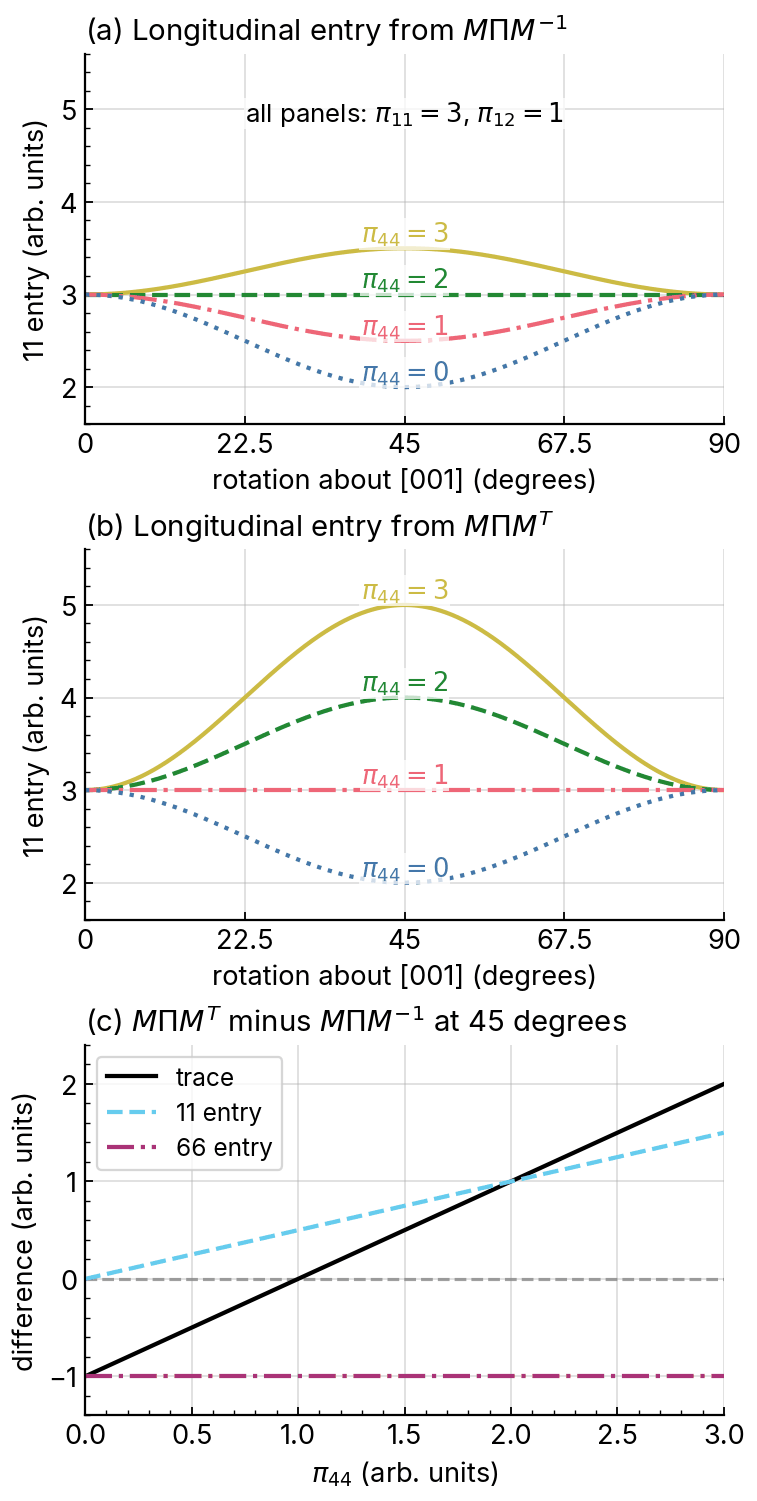

**Task.** A cubic crystal's piezoresistance matrix $\Pi$ turns six stress components into six relative resistivity changes. To rotate it, a program uses $M$, the matrix that rotates the list of stresses. Panels (a) and (b) differ only in the last factor of the product. The coefficients are model numbers, not those of a real material.

1. One of the four coefficient sets describes an isotropic material. Which colour is it, and which panel rotates it correctly?
2. You want to test an unknown program by comparing the trace of $\Pi$ before and after a 45° rotation. Which drawn colour must you avoid?

**Reasoning.**

*1.* An isotropic material gives a flat line, but each panel offers a different one. A hand calculation at 45° decides. Unit tension along [110] has crystal-axis components $\sigma_{11}=\sigma_{22}=\sigma_{12}=\tfrac12$. The normal stresses change both normal resistivity components by $(3+1)/2=2$; the shear stress changes the shear component by $\pi_{44}/2$. Projected back onto [110], the response is

$$\tfrac12(2+2)+\tfrac{\pi_{44}}{2}=2+\tfrac{\pi_{44}}{2}.$$

So neighbouring curves must be half a unit apart at 45°. That is panel (a), and its flat line, green, is the isotropic set. In (b) the spacing is twice as large: $M^T$ counts the shear contribution twice. Only the dotted blue curve survives the change of panel, because it has no shear contribution to double.

*2.* The correct rotation preserves the trace, so the black line in (c) shows how far $M^T$ shifts it. Find where that line crosses zero, then look up the curve with this $\pi_{44}$ in (b). That is the colour to avoid: the faulty program keeps the trace and also draws a flat line, as if the material were isotropic. The magenta line shows that the 66 entry is still wrong there.

**Settings for a good test:** use the green set at 45°. The trace then shifts, and a line that should stay flat bends. At 90° even the faulty program returns the right 11 entry.